\section*{Model and result}

I want the turbidity $\tau$ of a medium whose density fluctuates, defined by the decay $I(z)=I(0)\,e^{-\tau z}$ of the intensity that stays in a collimated beam. I obtain it twice: first by adding up the power radiated into all directions, then by computing the damping of the ensemble-averaged wave in real space.

I use SI units and the time dependence $e^{-i\omega t}$. The medium is isotropic, non-magnetic and non-absorbing, with mean number density $\rho$ and relative permittivity $\epsilon=n^2$. The vacuum wavelength is $\lambda_0$, and the wavenumbers in vacuum and in the medium are $k_0=2\pi/\lambda_0$ and $k=nk_0$. The beam travels along $z$ and is polarised along $x$. By isotropy $\tau$ is the same for every polarisation.

The relative density fluctuation $\eta(\mathbf r)=\delta\rho/\rho$ is static while the light passes. I take it to change the permittivity locally, linearly and as a scalar:
\begin{equation}
\delta\epsilon(\mathbf r)=g\,\eta(\mathbf r),\qquad g=\rho\,\frac{\partial\epsilon}{\partial\rho}.
\label{eq:coupling}
\end{equation}
The patterns $\eta$ have the weight $\exp(-H/k_BT)$, with the Ornstein--Zernike free energy
\begin{equation}
H=\frac{1}{2\kappa_T}\int\left[\eta^2+\xi^2(\nabla\eta)^2\right]d^3r .
\label{eq:H}
\end{equation}
Here $\kappa_T$ is the isothermal compressibility and $\xi$ the correlation length. The continuum description is cut off at a microscopic length much shorter than $1/k$. With the abbreviations
\begin{equation}
A=k_BT\kappa_T\,g^2,\qquad a=2k^2\xi^2=2\left(\frac{2\pi n\xi}{\lambda_0}\right)^2,
\label{eq:Aa}
\end{equation}
where $A$ is a volume and $a$ a pure number, the result to be derived is the Puglielli--Ford formula
\begin{equation}
\tau=\frac{\pi^3k_BT\kappa_T}{\lambda_0^4}\left(\rho\,\frac{\partial\epsilon}{\partial\rho}\right)^2F(a),
\label{eq:tau}
\end{equation}
\begin{equation}
F(a)=\frac{2a^2+2a+1}{a^3}\,\ln(1+2a)-\frac{2(1+a)}{a^2}.
\label{eq:F}
\end{equation}

\section*{First route: summing the dipole radiation}

I take a sample of volume $V$ whose dimensions are large compared with $\xi$ and $1/k$, and define $\eta_{\mathbf q}=\int_V\eta\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$. With periodic boundary conditions the free energy is a sum over Fourier modes,
\begin{equation}
H=\frac{1}{2\kappa_TV}\sum_{\mathbf q}\left(1+q^2\xi^2\right)|\eta_{\mathbf q}|^2 .
\end{equation}
Since $\eta$ is real, each pair $\pm\mathbf q$ holds two real degrees of freedom. Equipartition gives the pair the mean energy $k_BT$, and the structure factor follows:
\begin{equation}
S(q)=\frac{\rho}{V}\left\langle|\eta_{\mathbf q}|^2\right\rangle=\frac{\rho\,k_BT\kappa_T}{1+q^2\xi^2}.
\label{eq:S}
\end{equation}

In the first Born approximation each volume element is driven by the incident field $E_0\hat{\mathbf x}\,e^{ikz}$. It then carries the excess dipole moment $\epsilon_0\,\delta\epsilon\,E_0\hat{\mathbf x}\,e^{ikz}\,d^3r$. A dipole $\mathbf d$ embedded in the mean medium produces, at a distance $R$ in the direction of the unit vector $\hat{\mathbf m}$, the far field
\begin{equation}
\mathbf E=\frac{k^2}{4\pi\epsilon_0n^2}\,\frac{e^{ikR}}{R}\left[\mathbf d-\hat{\mathbf m}\,(\hat{\mathbf m}\cdot\mathbf d)\right].
\end{equation}
The index cancels from the amplitude because $k^2/n^2=k_0^2$. For an element at $\mathbf r$ the path to a distant observer is $R-\hat{\mathbf m}\cdot\mathbf r$. Its phase relative to an element at the origin is therefore $e^{-i\mathbf q\cdot\mathbf r}$, with $\mathbf q=k(\hat{\mathbf m}-\hat{\mathbf z})$. Adding all elements, I get
\begin{equation}
\mathbf E_s=\frac{k_0^2E_0}{4\pi}\,\frac{e^{ikR}}{R}\left(\hat{\mathbf x}-m_x\hat{\mathbf m}\right)g\,\eta_{\mathbf q}.
\end{equation}
The incident and scattered waves travel in the same medium, so their intensities are in the ratio of the squared fields. The vector in brackets has the squared length $1-m_x^2$. With Eq.~\eqref{eq:S} and $k_0^4/16\pi^2=\pi^2/\lambda_0^4$, the mean cross-section per unit volume and solid angle is
\begin{equation}
\frac{1}{V}\frac{d\sigma}{d\Omega}=\frac{R^2\langle|\mathbf E_s|^2\rangle}{V|E_0|^2}
=\frac{\pi^2A}{\lambda_0^4}\,\frac{1-m_x^2}{1+q^2\xi^2}.
\label{eq:dsigma}
\end{equation}

A slice of thickness $\ell$ removes the fraction $\ell\,\sigma/V$ of the beam power. If successive slices scatter independently and the scattered light does not return to the beam, the intensity decays exponentially with $\tau=\sigma/V$.

To integrate Eq.~\eqref{eq:dsigma} I let $\mu$ be the cosine of the scattering angle and $\phi$ the azimuth measured from the $x$ axis. Then $q^2=2k^2(1-\mu)$, so that $q^2\xi^2=a(1-\mu)$, and $m_x^2=(1-\mu^2)\cos^2\phi$. The denominator does not contain $\phi$, and the numerator gives
\begin{equation}
\int_0^{2\pi}\left[1-(1-\mu^2)\cos^2\phi\right]d\phi=\pi\,(1+\mu^2).
\end{equation}
Hence $\tau=\pi^3AF/\lambda_0^4$, where, with $u=1-\mu$,
\begin{equation}
F=\int_{-1}^{1}\frac{1+\mu^2}{1+a(1-\mu)}\,d\mu=\int_0^2\frac{u^2-2u+2}{1+au}\,du .
\label{eq:Fint}
\end{equation}
Polynomial division splits the integrand into three terms:
\begin{equation}
\frac{u^2-2u+2}{1+au}=\frac{u}{a}-\frac{2a+1}{a^2}+\frac{2a^2+2a+1}{a^2}\,\frac{1}{1+au}.
\end{equation}
The first two integrate to $2/a-2(2a+1)/a^2=-2(1+a)/a^2$. The third gives $(2a^2+2a+1)\,a^{-3}\ln(1+2a)$. Their sum is Eq.~\eqref{eq:F}, which completes the first derivation.

\section*{Second route: damping of the mean wave}

I start again from Eqs.~\eqref{eq:coupling} and \eqref{eq:H}, now in an unbounded medium, and look for the complex wavenumber of the averaged field.

The statistical input is the correlation function $C(r)=\langle\delta\epsilon(\mathbf r)\,\delta\epsilon(\mathbf 0)\rangle$. Integration by parts in the Boltzmann average gives $\langle\eta(\mathbf 0)\,\delta H/\delta\eta(\mathbf r)\rangle=k_BT\,\delta(\mathbf r)$. The functional derivative of Eq.~\eqref{eq:H} is $(1-\xi^2\nabla^2)\eta/\kappa_T$. The equation for $C$ and its decaying solution are therefore
\begin{equation}
(1-\xi^2\nabla^2)\,C=A\,\delta(\mathbf r),\qquad C(r)=\frac{A}{4\pi\xi^2}\,\frac{e^{-r/\xi}}{r}.
\label{eq:C}
\end{equation}

For a given pattern, Maxwell's equations reduce to
\begin{equation}
\mathcal D\,\mathbf E=k_0^2\,\delta\epsilon\,\mathbf E,\qquad \mathcal D=\nabla\times\nabla\times{}-k^2 .
\end{equation}
The outgoing Green tensor of the operator $\mathcal D$ is
\begin{equation}
G_{ij}(\mathbf r)=\left(\delta_{ij}+\frac{\partial_i\partial_j}{k^2}\right)\frac{e^{ikr}}{4\pi r}.
\end{equation}
I write $\mathbf E=\bar{\mathbf E}+\mathbf E'$, where $\bar{\mathbf E}$ is the ensemble mean. Averaging the wave equation gives $\mathcal D\bar{\mathbf E}=k_0^2\langle\delta\epsilon\,\mathbf E'\rangle$. To first order in $\delta\epsilon$ the fluctuating part obeys $\mathcal D\mathbf E'=k_0^2\,\delta\epsilon\,\bar{\mathbf E}$. I solve the latter equation with $G$ and substitute in the former, which closes it at second order:
\begin{equation}
\mathcal D\,\bar{\mathbf E}(\mathbf r)=k_0^4\int G(\mathbf r-\mathbf r')\,C(|\mathbf r-\mathbf r'|)\,\bar{\mathbf E}(\mathbf r')\,d^3r' .
\end{equation}
For the trial solution $\bar{\mathbf E}\propto\hat{\mathbf x}\,e^{iKz}$ the components $G_{yx}$ and $G_{zx}$ drop out, since they are odd in $x$. What remains is the dispersion relation
\begin{equation}
K^2-k^2=\Sigma,\qquad \Sigma=k_0^4\int G_{xx}(\mathbf r)\,C(r)\,e^{-iKz}\,d^3r .
\end{equation}
To the same order I put $K=k$ inside the integral and write $K=k+\Sigma/2k$. The real part of $\Sigma$ involves $C$ at the cut-off length and shifts the index; I count this shift into $n$. The intensity $|\bar{\mathbf E}|^2$ decays at the rate $2\,\mathrm{Im}\,K$. Because $G_{xx}C$ is even under $\mathbf r\to-\mathbf r$, the exponential can be replaced by $\cos kz$, and
\begin{equation}
\tau=\frac{\mathrm{Im}\,\Sigma}{k}=\frac{k_0^4}{k}\int\mathrm{Im}\,G_{xx}(\mathbf r)\;C(r)\cos kz\;d^3r .
\label{eq:ImSigma}
\end{equation}

To evaluate this I set $s=kr$ and use the spherical Bessel functions
\begin{equation}
j_0=\frac{\sin s}{s},\qquad j_1=\frac{\sin s}{s^2}-\frac{\cos s}{s},\qquad j_2=\frac{3j_1}{s}-j_0 .
\end{equation}
The imaginary part of $e^{ikr}/4\pi r$ is $kj_0/4\pi$. Two derivatives give $k^{-2}\partial_x^2\,j_0=-j_1/s+(x/r)^2j_2$. Eliminating $j_1/s=(j_0+j_2)/3$, I find
\begin{equation}
\mathrm{Im}\,G_{xx}=\frac{k}{6\pi}\left[j_0(s)+P_2(x/r)\,j_2(s)\right],
\label{eq:ImG}
\end{equation}
with the Legendre polynomial $P_2(t)=(3t^2-1)/2$. This function is finite at the origin, so Eq.~\eqref{eq:ImSigma} converges with the $C$ of Eq.~\eqref{eq:C} and I evaluate it without a cut-off.

Next I average over the directions of $\mathbf r$, writing $\zeta=z/r$. The average of $P_2(x/r)$ around the $z$ axis is $-P_2(\zeta)/2$. The integral representation of the spherical Bessel functions gives
\begin{equation}
\frac12\int_{-1}^{1}\cos(s\zeta)\,d\zeta=j_0(s),\qquad
\frac12\int_{-1}^{1}P_2(\zeta)\cos(s\zeta)\,d\zeta=-j_2(s).
\end{equation}
The directional average of $\mathrm{Im}\,G_{xx}\cos kz$ is thus $(k/6\pi)(j_0^2+j_2^2/2)$, and one radial integral is left:
\begin{equation}
\tau=\frac{2k_0^4}{3}\int_0^\infty r^2\,C(r)\left[j_0^2(kr)+\tfrac12\,j_2^2(kr)\right]dr .
\label{eq:radial}
\end{equation}
I insert Eq.~\eqref{eq:C} and define $p=1/k\xi$, so that $p^2=2/a$. Since $k_0^4/6\pi=\tfrac83\,\pi^3/\lambda_0^4$, the turbidity becomes
\begin{equation}
\tau=\frac{\pi^3A}{\lambda_0^4}\cdot\frac83\,p^2\left(L_0+\tfrac12L_2\right),\qquad
L_l=\int_0^\infty e^{-ps}f_l(s)\,ds,
\label{eq:laplace}
\end{equation}
where $f_l=s\,j_l^2$.

For $l=0$, differentiation with respect to $p$ removes the factor $1/s$ in $f_0=\sin^2s/s$:
\begin{equation}
\frac{dL_0}{dp}=-\int_0^\infty e^{-ps}\sin^2s\,ds=-\frac{2}{p\,(p^2+4)}.
\end{equation}
As $L_0$ vanishes for $p\to\infty$, integration gives
\begin{equation}
L_0=\tfrac14\ln\left(1+4/p^2\right)=\tfrac14\ln(1+2a).
\end{equation}
To reach $L_2$ I use two identities that follow by differentiating the explicit functions twice:
\begin{equation}
f_0''=2\,(f_1-f_0),\qquad 3f_1''=2\,(2f_2-3f_1+f_0).
\end{equation}
At the origin $f_0=f_1=f_1'=0$ and $f_0'=1$. The Laplace transforms of the left sides are therefore $p^2L_0-1$ and $3p^2L_1$. With $w=1+p^2/2=1+1/a$ the identities turn into
\begin{equation}
L_1=wL_0-\tfrac12,\qquad 2L_2=3wL_1-L_0 .
\end{equation}
These combine to $L_0+L_2/2=\tfrac34\left[(1+w^2)L_0-w/2\right]$. The factor multiplying $\pi^3A/\lambda_0^4$ in Eq.~\eqref{eq:laplace} is then
\begin{equation}
\frac83\,p^2\left(L_0+\tfrac12L_2\right)=\frac{1+w^2}{a}\,\ln(1+2a)-\frac{2w}{a}.
\end{equation}
Because $1+w^2=(2a^2+2a+1)/a^2$ and $w/a=(1+a)/a^2$, this is Eq.~\eqref{eq:F}, which completes the second derivation.

\section*{The two limits, with numbers}

For $a>0$ and $u>0$ the factor $1/(1+au)$ lies between $1-au$ and $1$. The integrals of $u^2-2u+2$ and of $u\,(u^2-2u+2)$ from $0$ to $2$ both equal $8/3$, so Eq.~\eqref{eq:Fint} yields
\begin{equation}
\tfrac83\,(1-a)<F(a)<\tfrac83 .
\label{eq:bounds}
\end{equation}
For $a\to0$ I recover the Einstein--Smoluchowski turbidity
\begin{equation}
\tau_{\mathrm{ES}}=\frac{8\pi^3}{3\lambda_0^4}\,k_BT\kappa_T\,g^2,
\label{eq:ES}
\end{equation}
and $\tau$ falls short of it by a fraction smaller than $a$.

I apply this to a model oxide glass, standing for the core of a silica fibre or of an on-chip waveguide, at $\lambda_0=1550$ nm. I assume that its density pattern is an equilibrium sample of the melt, frozen at a fictive temperature $T_f$. Then $T$, $\kappa_T$ and $\xi$ are those of the melt at $T_f$, while $n$ and $g$ belong to the cold glass. I treat the guided mode as a plane wave and count all scattered light as lost.

The assumed parameters are $T_f=1500$ K, $\kappa_T=0.1$ GPa$^{-1}$, $\xi=1$ nm, $n=1.45$ and $g=1.0$. They give $a=6.91 \times 10^{-5}$, which by Eq.~\eqref{eq:bounds} bounds the relative difference from Eq.~\eqref{eq:ES}. The turbidity of the model glass is $\tau=0.0297$ km$^{-1}$, and its attenuation length is $1/\tau=33.7$ km. In decibels the loss is $10\,\tau/\ln10=0.129$ dB/km. At fixed $\kappa_T$, $\xi$, $n$ and $g$ this loss is proportional to the fictive temperature.

For $a\to\infty$, Eq.~\eqref{eq:F} gives $aF/2-\ln2a\to-1$, that is,
\begin{equation}
F\simeq\frac{2}{a}\,(\ln2a-1).
\end{equation}
To describe critical opalescence I let $\kappa_T$ grow while the coefficient $b=\xi^2/\kappa_T$ of the gradient term in Eq.~\eqref{eq:H} stays fixed. The factor $\xi^2$ in $\kappa_T$ then cancels against $1/a$:
\begin{equation}
\tau\simeq\frac{\pi k_BT\,g^2}{4n^2b\,\lambda_0^2}\,(\ln2a-1).
\label{eq:critical}
\end{equation}
The turbidity thus grows as $\xi^2$ for small $a$ and logarithmically for large $a$. At fixed $n$ and $g$ the parameter $a$ varies as $\lambda_0^{-2}$, so the local wavelength exponent is
\begin{equation}
M=-\frac{d\ln\tau}{d\ln\lambda_0}=4+2\,\frac{d\ln F}{d\ln a}.
\end{equation}

For this regime I take a model process gas near its critical point, at the same wavelength. Its assumed parameters are $T=300$ K, $n=1.1$, $g=0.2$ and $b=20$ meV/nm, all held fixed as $\xi$ varies. Equations~\eqref{eq:tau} and \eqref{eq:F} give these values for the model:
\begin{center}
\begin{tabular}{rrrrr}
\hline
$\xi$ (nm) & $a$ & $F$ & $\tau$ (m$^{-1}$) & $M$ \\
\hline
$10$ & $0.00398$ & $2.66$ & $0.0738$ & $3.99$ \\
$100$ & $0.398$ & $1.97$ & $5.48$ & $3.53$ \\
$1000$ & $39.8$ & $0.175$ & $48.5$ & $2.53$ \\
$10000$ & $3980$ & $0.00402$ & $112$ & $2.25$ \\
\hline
\end{tabular}
\end{center}
Between the last two rows the compressibility rises by a factor of $100$ and the turbidity by a factor of $2.30$. For the last row Eq.~\eqref{eq:critical} gives $111$ m$^{-1}$. Down the table the exponent $M$ falls from near $4$ towards $2$.

Where does the turbidity stop following the compressibility? I plot Eq.~\eqref{eq:tau} and its limit \eqref{eq:ES} against $\xi$ for the model gas at $\lambda_0=1550$ nm, with $T$, $n$, $g$ and $b$ fixed as above and the rows of the table marked as points. The two curves rise together as $\xi^2$ for small $a$ and separate around $a=1$, where $\xi=159$ nm; beyond this the full result bends over to the logarithmic growth of Eq.~\eqref{eq:critical}, while $\tau_{\mathrm{ES}}$ remains proportional to $\kappa_T$.

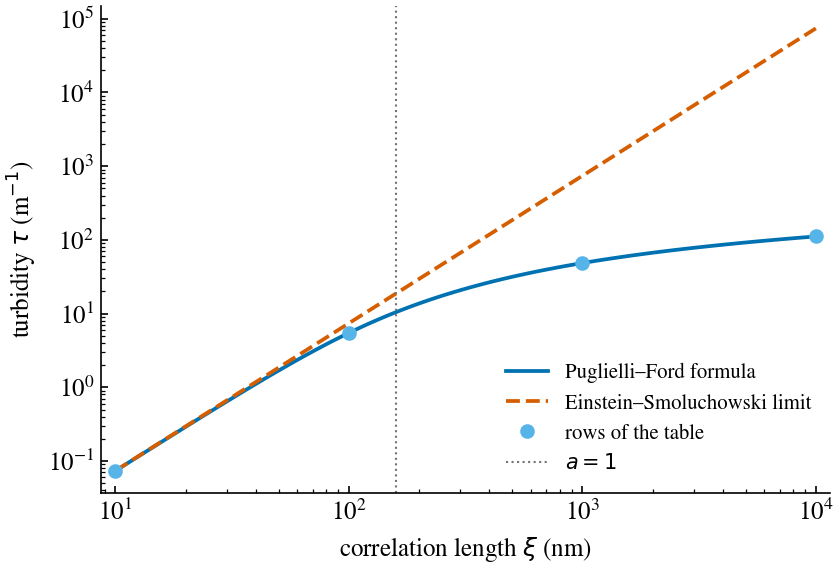

\section*{What each route assumes}

\paragraph{Both routes.} The medium is isotropic and non-absorbing, and the density pattern is static during the passage of the light. The permittivity follows the density through the local scalar law \eqref{eq:coupling}. The fluctuations have the Gaussian weight set by Eq.~\eqref{eq:H}, at the actual temperature for the gas and at $T_f$ for the glass. The turbidity is computed to second order in $\delta\epsilon$.

\paragraph{The first route.} The field that drives each dipole is the undisturbed incident wave, and the radiation is collected in the far zone. The sample must be large enough for Eq.~\eqref{eq:S} to apply and thin enough to leave the beam undepleted. I therefore need a slice thickness $\ell$ with
\begin{equation}
\max(\xi,\,1/k)\ll\ell\ll1/\tau .
\end{equation}
The exponential law enters through further premises: the slices scatter independently, the radiated power is taken from the beam, and none of it returns.

\paragraph{The second route.} The medium is unbounded and statistically homogeneous, and the equation for the mean field is closed by dropping $\delta\epsilon\,\mathbf E'-\langle\delta\epsilon\,\mathbf E'\rangle$ from the source of $\mathbf E'$. The real part of $\Sigma$ is absorbed into $n$, which leaves $K-k=i\tau/2$. Putting $K=k$ under an integral of range $\xi$ then presumes $\tau\xi\ll1$, and expanding the square root for $K$ presumes $\tau\ll k$. The exponential law comes out of the dispersion relation, with no slices and no far zone. In exchange I identify the intensity of the beam with $|\bar{\mathbf E}|^2$, counting the fluctuating field as lost.

\paragraph{How the premises meet.} A slice of the kind the first route needs exists when $\tau\xi\ll1$ and $\tau\ll k$, which are the two inequalities of the second. In the model glass $1/k$ exceeds $\xi$, and the deciding ratio is $\tau/k=5.05 \times 10^{-12}$. In the last row of the table $\xi$ exceeds $1/k$, and the deciding product is $\tau\xi=0.00112$.

The two definitions of loss can also be compared before $C$ is specified. Applying $1+\partial_x^2/k^2$ to the representation $j_0(kr)=\int e^{ik\hat{\mathbf m}\cdot\mathbf r}\,d\Omega/4\pi$ gives
\begin{equation}
\mathrm{Im}\,G_{xx}=\frac{k}{16\pi^2}\int(1-m_x^2)\,e^{ik\hat{\mathbf m}\cdot\mathbf r}\,d\Omega .
\end{equation}
Inserted in Eq.~\eqref{eq:ImSigma}, this yields
\begin{equation}
\tau=\frac{\pi^2}{\lambda_0^4}\int d\Omega\,(1-m_x^2)\int C(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\end{equation}
The inner integral is $g^2\langle|\eta_{\mathbf q}|^2\rangle/V$, so the right side is the $\sigma/V$ of the first route. At second order in $\delta\epsilon$, the power lost by the mean wave therefore equals the power radiated by the dipoles for any integrable isotropic correlation function. The particular function $F(a)$ of Eq.~\eqref{eq:F} follows when that correlation function has the Ornstein--Zernike form \eqref{eq:C}.